**Lecturer:** A strip cut from an r-plane sapphire substrate lies in the plane $(01\bar12)$, with its length perpendicular to $\mathbf a_1$. It carries a uniform axial tension of 100 MPa, and its sides are free. Find its Young's modulus $E$ (axial stress over axial strain) and its axial strain, using linear elasticity.

Take $x_1\parallel\mathbf a_1$, a twofold axis, $x_3\parallel\mathbf c$, and $\mathbf a_2=a(-\tfrac12,\tfrac{\sqrt3}{2},0)$. The data are:

| Quantity | Value | Source |
|---|---|---|
| $a,\ c$ | 4.7589 Å, 12.991 Å | compiled, Lallet 2009 |
| $c_{11}$ | 497.4 GPa | compiled, Liu 2023 |
| $c_{12},\ c_{13}$ | 162.8 GPa, 116 GPa | compiled, Oses 2018 |
| $c_{33},\ c_{44}$ | 500.9 GPa, 146.8 GPa | compiled, Oses 2018 |
| $c_{14}$ | 20 GPa | assumed |

Since $c_{14}$ is assumed, the answers belong to this model.

**Student:** The stress is axial. Why not project the stiffnesses onto the axis?

**Lecturer:** That would prescribe a purely axial strain. Free sides prescribe the stress, so we need compliances. For a unit vector $(l,m,n)$ along the strip, the Voigt stresses are

$$(\sigma_1,\dots,\sigma_6)=\sigma(l^2,m^2,n^2,mn,nl,lm).$$

With engineering shear strains, class $\bar3m$ has

$$\begin{aligned}
\varepsilon_1&=s_{11}\sigma_1+s_{12}\sigma_2+s_{13}\sigma_3+s_{14}\sigma_4\\
\varepsilon_2&=s_{12}\sigma_1+s_{11}\sigma_2+s_{13}\sigma_3-s_{14}\sigma_4\\
\varepsilon_3&=s_{13}(\sigma_1+\sigma_2)+s_{33}\sigma_3\\
\varepsilon_4&=s_{14}(\sigma_1-\sigma_2)+s_{44}\sigma_4\\
\varepsilon_5&=s_{44}\sigma_5+2s_{14}\sigma_6\\
\varepsilon_6&=2s_{14}\sigma_5+2(s_{11}-s_{12})\sigma_6
\end{aligned}$$

The axial strain is $\varepsilon=l^2\varepsilon_1+m^2\varepsilon_2+n^2\varepsilon_3+mn\,\varepsilon_4+nl\,\varepsilon_5+lm\,\varepsilon_6$. On substitution $s_{12}$ cancels, and $l^2+m^2=1-n^2$ gives

$$\frac1E=(1-n^2)^2s_{11}+n^4s_{33}+n^2(1-n^2)(2s_{13}+s_{44})+2mn(3l^2-m^2)s_{14}.$$

**Student:** The cell is hexagonal. Drop the last term.

**Lecturer:** A half-turn about $\mathbf c$ reverses $l$ and $m$, and so the sign of that term. Sixfold symmetry contains this half-turn and forces $s_{14}=0$. Threefold symmetry does not.

**Student:** But you gave me stiffnesses.

**Lecturer:** Invert them. The pair $\sigma_1+\sigma_2,\ \sigma_3$ couples only to $\varepsilon_1+\varepsilon_2,\ \varepsilon_3$, and the pair $\sigma_1-\sigma_2,\ \sigma_4$ only to $\varepsilon_1-\varepsilon_2,\ \varepsilon_4$. With

$$D=c_{33}(c_{11}+c_{12})-2c_{13}^2,\qquad D'=c_{44}(c_{11}-c_{12})-2c_{14}^2,$$

the two $2\times2$ inversions give:

| Compliance | Value in GPa⁻¹ |
|---|---|
| $s_{11}=\tfrac12(c_{33}/D+c_{44}/D')$ | 0.00234 |
| $s_{33}=(c_{11}+c_{12})/D$ | 0.00217 |
| $s_{13}=-c_{13}/D$ | −3.82 × 10⁻⁴ |
| $s_{44}=(c_{11}-c_{12})/D'$ | 0.00692 |
| $s_{14}=-c_{14}/D'$ | −4.14 × 10⁻⁴ |

**Student:** And the direction?

**Lecturer:** The plane contains $\mathbf a_1$ and the line joining the tips of $\mathbf a_2$ and $\mathbf c/2$. Removing the $x_1$ component of that line leaves

$$(l,m,n)=\frac{(0,\sqrt3\,a,-c)}{\sqrt{3a^2+c^2}},$$

so $m=$ 0.536 and $n=$ −0.844. The four terms of $1/E$, in order, are 1.93 × 10⁻⁴, 0.00110, 0.00126 and −1.07 × 10⁻⁴ GPa⁻¹. Their sum is 0.00245 GPa⁻¹, hence

**$E=$ 408 GPa** and **$\varepsilon=\sigma/E=$ 2.45 × 10⁻⁴**.

**Student:** What if your assumed $c_{14}$ has the wrong sign?

**Lecturer:** $D'$ contains its square, so only $s_{14}$ changes sign, and $E$ becomes 375 GPa. A strip along $\mathbf a_1$ has $E=1/s_{11}=$ 427 GPa for either sign, so it is the stiffer of the two strips in both cases.

Reversing the sign of $c_{14}$ mirrors the curve of $E$ about the $\mathbf c$ direction, while the curve for $c_{14}=0$ is its own mirror image. The curves are for strips perpendicular to $\mathbf a_1$, along $(0,\sin\theta,\cos\theta)$, with the other stiffnesses held at their tabulated values. The vertical line marks our strip at $\theta=$ -32.4°, its direction taken with the opposite sign, which leaves $E$ unchanged.

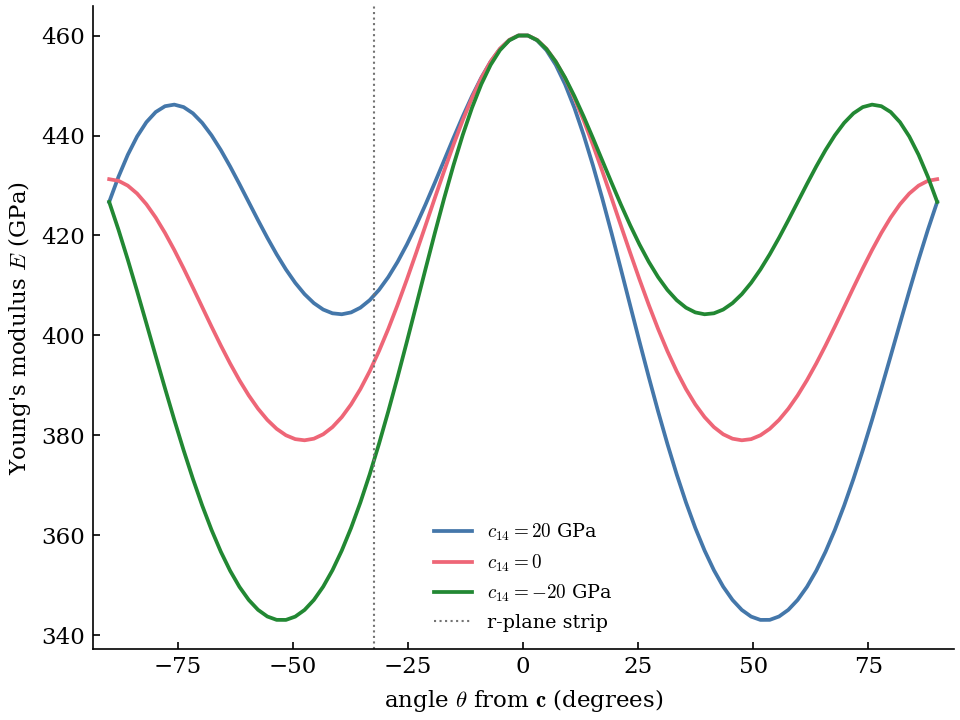

